# Line tension from the interface displacement model: margin comments on limits and scaling

**The line under comment.** A liquid film of thickness $l(x)$ lies on a flat, rigid solid at bulk liquid–vapour coexistence. With $\gamma$ the liquid–vapour tension and $W(l)$ the interface potential, $W(\infty)=0$ and the global minimum $W(l_0)=S<0$, the line tension is

$$\tau=\sqrt{2\gamma}\int_{l_0}^{\infty}\left[\sqrt{W(l)-S}-\sqrt{-S}\right]dl .$$

The numbers below belong to a model liquid on a flat oxide-coated wafer. Its assumed tension is $\gamma=$ 0.02 N/m, and every other material parameter is assumed too.

**Comment 1: which angle is meant.** Young's equation, with the film-covered solid as the dry side, gives $S=\gamma(\cos\theta_Y-1)$. Define

$$\theta=\sqrt{-2S/\gamma}=2\sin(\theta_Y/2).$$

For small angles, in radians, $\theta$ and $\theta_Y$ agree to leading order. Wetting is the limit $\theta\to0$.

**Comment 2: where the integral comes from.** For small slopes the energy per unit length of line is $\int[\tfrac{\gamma}{2}l'^2+W]\,dx$. Its extremal obeys $\tfrac{\gamma}{2}l'^2=W-S$, because the slope vanishes on the thin film. Far up the wedge $l'\to\theta$.

Measured from $S$, the energy density is $2(W-S)$. Changing variable with $dx=dl/\sqrt{2(W-S)/\gamma}$ turns it into $\sqrt{2\gamma(W-S)}\,dl$. The reference state is a film of density $S$ joined to a straight wedge of density $-S$. Above $S$, the wedge costs $-2S\,dx=\sqrt{-2\gamma S}\,dl$. The difference is the stated integral. For $S<0$ its integrand tends to $W/(2\sqrt{-S})$ at large $l$, so it converges there if $W$ decays as $l^{-n}$ with $n>1$, or exponentially.

**Comment 3: the dividing line.** The integral places the joint where the wedge's asymptote meets the level $l_0$. If the asymptote is continued to the solid, $l=0$, the reference contains an extra piece of wedge, and

$$\tau_{\rm sub}=\tau-\gamma\theta l_0 .$$

A quoted line tension therefore needs its reference level. Below, $\tau$ without a subscript refers to the level $l_0$.

**Comment 4: what dimensions settle.** A tension times a length is a force. Write $W=|S|\,w(l/\ell)$ with a length $\ell$ of the potential. Then

$$\tau=\gamma\theta\ell\int_{l_0/\ell}^{\infty}\left[\sqrt{1+w(t)}-1\right]dt .$$

If the integral stays fixed, $\tau$ follows $\theta\ell$. All unusual scaling comes from a length $\ell$, or an integral, that changes as $\theta\to0$.

## First-order wetting

**Comment 5: isolating the tail.** At first-order wetting $l_0$ stays finite while $S\to0$, and a barrier $W>0$ separates the film from the thick layer. Take a well of zero width at $l_0=l_1$, followed by the repulsive tail. A well of finite width $\delta$, in which $S\le W\le0$, would add a term between $-\gamma\theta\delta$ and $0$. That term vanishes at wetting if $\delta$ stays bounded.

**Comment 6: the logarithm with its constant.** Let $W=a/l^2$ beyond the well, with $a>0$. The tail equals $|S|$ at

$$\lambda=\sqrt{a/|S|}=\frac{1}{\theta}\sqrt{\frac{2a}{\gamma}} .$$

With $u=l_1/\lambda=\theta/\theta_\times$ and $\theta_\times=\sqrt{2a/\gamma}/l_1$, integration gives

$$\tau=\sqrt{2\gamma a}\left[\operatorname{arsinh}\frac1u+u-\sqrt{1+u^2}\right].$$

The two regimes are

- $\theta\ll\theta_\times$: $\ \tau=\sqrt{2\gamma a}\left[\ln\dfrac{2\theta_\times}{\theta}-1+\dfrac{\theta}{\theta_\times}+O(u^2)\right]$;
- $\theta\gg\theta_\times$, with $\theta$ still small: $\ \tau\simeq\dfrac{a}{\theta l_1}$.

Thus $\tau\to+\infty$ as $\sqrt{2\gamma a}\,\ln(1/\theta)$, but the constant beside the logarithm is part of a numerical estimate. For assumed $a=$ 10⁻²¹ J and $l_1=$ 1 nm, the crossover is $\theta_\times=$ 0.316. At $\theta=$ 0.01 the bare logarithm gives 29.1 pN, while the full expression gives 20.1 pN.

**Comment 7: the sign can belong to the convention.** In this model the integrand is positive, so $\tau>0$. Referred to the solid, the bracket loses its term $u$:

$$\tau_{\rm sub}=\sqrt{2\gamma a}\left[\operatorname{arsinh}(1/u)-\sqrt{1+u^2}\right].$$

This changes sign at $u=$ 0.663, here at $\theta=$ 0.210. Above that angle the two conventions assign opposite signs to the same profile.

**Comment 8: how much wedge the logarithm needs.** Stopping the integral at height $H\gg\lambda$ omits

$$\sqrt{2\gamma}\int_H^\infty\frac{a}{2l^2\sqrt{|S|}}\,dl=\frac{a}{\theta H}$$

to leading order. At $\theta=$ 0.01, $\lambda=$ 31.6 nm. A wedge followed to $H=$ 1000 nm omits 0.100 pN.

**Comment 9: other power laws.** For $W=a/l^n$ with $n>1$, the crossover thickness is $\lambda=(a/|S|)^{1/n}\propto\theta^{-2/n}$.

- If $1<n<2$, the scaled integral $\int_0^\infty[\sqrt{1+t^{-n}}-1]\,dt$ converges at both ends. Hence $\tau\propto\gamma\theta\lambda\propto\theta^{1-2/n}$, which diverges.
- If $n=2$, the lower end gives the logarithm of Comment 6.
- If $n>2$, the value at wetting is finite,

$$\tau_w=\sqrt{2\gamma a}\,\frac{l_1^{1-n/2}}{n/2-1},\qquad \tau=\tau_w-c_n\gamma\theta\lambda+\gamma\theta l_1+\dots,$$

$$c_n=\int_0^\infty\left[t^{-n/2}+1-\sqrt{1+t^{-n}}\right]dt>0 .$$

The leading correction scales as $\theta^{1-2/n}$. The exponent $n=2$ is the border between a finite and a divergent line tension.

**Comment 10: short-range forces.** At first-order wetting, $S=0$ and $W\ge0$, so $\tau_w=\sqrt{2\gamma}\int_{l_0}^\infty\sqrt W\,dl$ is positive. It is finite for an exponential tail. Take $W=B\,e^{-(l-l_1)/\xi}$ beyond the zero-width well, and set $\theta_b=\sqrt{2B/\gamma}$ and $Y=\sqrt{1+\theta_b^2/\theta^2}$. The substitution $y=\sqrt{1+W/|S|}$ gives

$$\tau=2\gamma\xi\theta\left[Y-1-\ln\frac{1+Y}{2}\right].$$

Its regimes are

- $\theta\ll\theta_b$: $\ \tau=2\gamma\xi\theta_b-2\gamma\xi\theta\left[1+\ln\dfrac{\theta_b}{2\theta}\right]+O(\theta^2)$;
- $\theta\gg\theta_b$, with $\theta$ still small: $\ \tau\simeq B\xi/\theta$.

The limit is finite, but the approach has the slope $-2\gamma\xi\ln(\theta_b/2\theta)$, which diverges. The crossover lies where the barrier $B$ equals the well depth $|S|$. For assumed $B=$ 0.0004 J/m² and $\xi=$ 0.5 nm this is $\theta_b=$ 0.200, and the value at wetting is 4.00 pN.

## Critical wetting

**Comment 11: why the sign is negative.** Now the minimum moves out, $l_0\to\infty$, without a barrier: $S<W<0$ for every finite $l>l_0$. Hence $\sqrt{W-S}<\sqrt{-S}$, and $\tau<0$. Whether $\tau$ vanishes depends on how fast $l_0$ grows.

**Comment 12: short-range forces, solved.** Let $W=-A e^{-l/\xi}+G e^{-2l/\xi}$ with $G>0$ and $A\to0^+$. The minimum satisfies $e^{-l_0/\xi}=A/2G$, and completing the square gives

$$W-S=G\left(e^{-l/\xi}-e^{-l_0/\xi}\right)^2,\qquad S=-\frac{A^2}{4G}.$$

The bracket in the line-tension integral becomes $-\sqrt G\,e^{-l/\xi}$, so

$$\tau=-\gamma\xi\theta .$$

The profile confirms it. With $x=0$ at the joint, $l=l_0+\xi\ln(1+e^{\theta x/\xi})$, and the energy excess integrated over $x$ gives the same result.

The reference level alters the scaling as well. With $\theta_G=\sqrt{2G/\gamma}$ one has $l_0=\xi\ln(\theta_G/\theta)$ and

$$\tau_{\rm sub}=-\gamma\xi\theta\left[1+\ln(\theta_G/\theta)\right].$$

The two terms are equal at $\theta=\theta_G/e$. For assumed $G=$ 0.004 J/m² this is $\theta=$ 0.233. Both versions tend to zero from below.

**Comment 13: van der Waals tails.** Let $W=-\alpha/l^2+\beta/l^3$ with $\beta>0$ and $\alpha\to0^+$. Then

$$l_0=\frac{3\beta}{2\alpha},\qquad S=-\frac{4\alpha^3}{27\beta^2},\qquad l_0=\left(\frac{\beta}{\gamma\theta^2}\right)^{1/3}.$$

With $v=l_0/l$, the ratio $(W-S)/|S|$ is $(1-v)^2(1+2v)$. The substitution $q=\sqrt{1+2v}$ gives

$$\int_0^1\frac{1-(1-v)\sqrt{1+2v}}{v^2}\,dv=\int_1^{\sqrt3}\frac{2q(q+2)}{(q+1)^2}\,dq=3\sqrt3-4 .$$

Therefore

$$\tau=-(3\sqrt3-4)\,\gamma\theta l_0=-(3\sqrt3-4)\,\gamma^{2/3}\beta^{1/3}\theta^{1/3}.$$

For assumed $\beta=$ 10⁻³⁰ J m, the film at $\theta=$ 0.05 is 2.71 nm thick.

In terms of the control amplitude, $\tau=-(3\sqrt3-4)\sqrt{2\gamma\alpha/3}$, and $\beta$ drops out. If $\alpha$ vanishes linearly in temperature, $|\tau|$ vanishes as its square root. In Comment 12, a linear $A$ gives a linear $|\tau|$.

**Comment 14: when zero is reached.** For $W=-\alpha/l^n+\beta/l^m$ with $m>n>1$, stationarity gives $|S|=(m/n-1)\beta/l_0^m$. So $l_0\propto\theta^{-2/m}$ and $|\tau|\propto\theta l_0\propto\theta^{1-2/m}$. The line tension tends to zero if $m>2$, which covers every case with $n\ge2$.

**Comment 15: the first slope correction.** Replace $\tfrac{\gamma}{2}l'^2$ by the full area term $\gamma(\sqrt{1+l'^2}-1)$. If $\varphi$ is the local inclination, the first integral is $\gamma(1-\cos\varphi)=W-S$, and the same subtraction gives

$$\tau=\gamma\int_{l_0}^\infty(\sin\varphi-\sin\theta_Y)\,dl,\qquad \gamma\sin\varphi=\sqrt{2\gamma(W-S)}\sqrt{1-\frac{W-S}{2\gamma}} .$$

Expanding the last root and inserting the potential of Comment 12 yields

$$\tau=-\gamma\xi\theta\left[1-\frac{11}{48}\theta^2+O(\theta^4)\right].$$

At $\theta=$ 0.2 the correction term is 0.92 percent.

## Numbers side by side

**Comment 16: four limits on one wafer model.** The entries are $\tau$ in pN from the small-slope formulas, with the assumed parameters above and the level $l_0$ as reference.

| $\theta$ | First-order, $a/l^2$ | First-order, exponential | Critical, exponential | Critical, van der Waals |
|---|---|---|---|---|
| 0.2 | 4.35 | 0.904 | −2.00 | −5.15 |
| 0.05 | 10.7 | 2.18 | −0.500 | −3.25 |
| 0.01 | 20.1 | 3.33 | −0.100 | −1.90 |

Down the table, the first column grows without bound as $\theta\to0$ and the second approaches its finite value. The last two approach zero from below, as $\theta$ and as $\theta^{1/3}$.

$\theta$ is varied on a logarithmic axis for the same four limits, with $\gamma=$ 0.02 N/m, $a=$ 10⁻²¹ J, $l_1=$ 1 nm, $B=$ 0.0004 J/m², $\xi=$ 0.5 nm and $\beta=$ 10⁻³⁰ J m held fixed. Towards small $\theta$ the curve for the $a/l^2$ tail becomes a rising straight line, the mark of the logarithm, while the first-order exponential curve levels off towards its value at wetting, 4.00 pN. Both critical curves stay below zero, and the van der Waals one approaches it much more slowly.

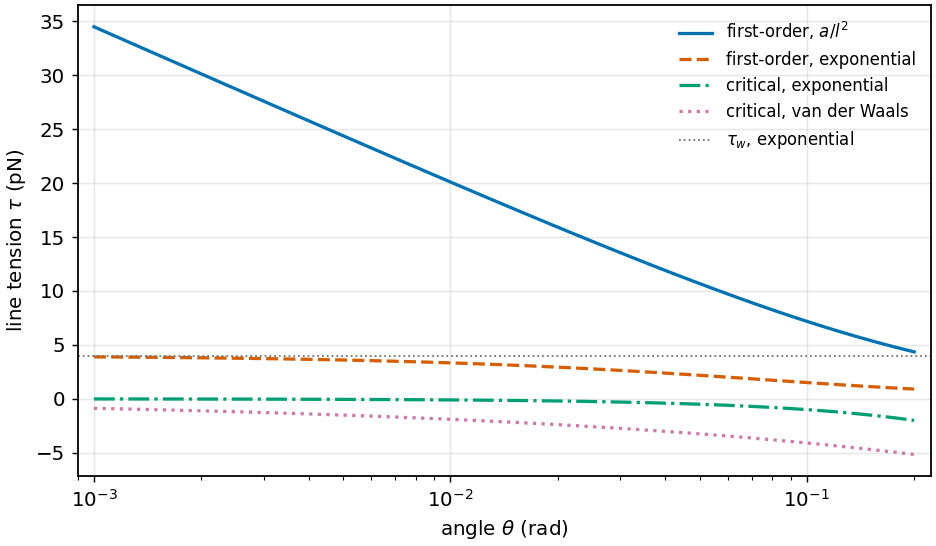

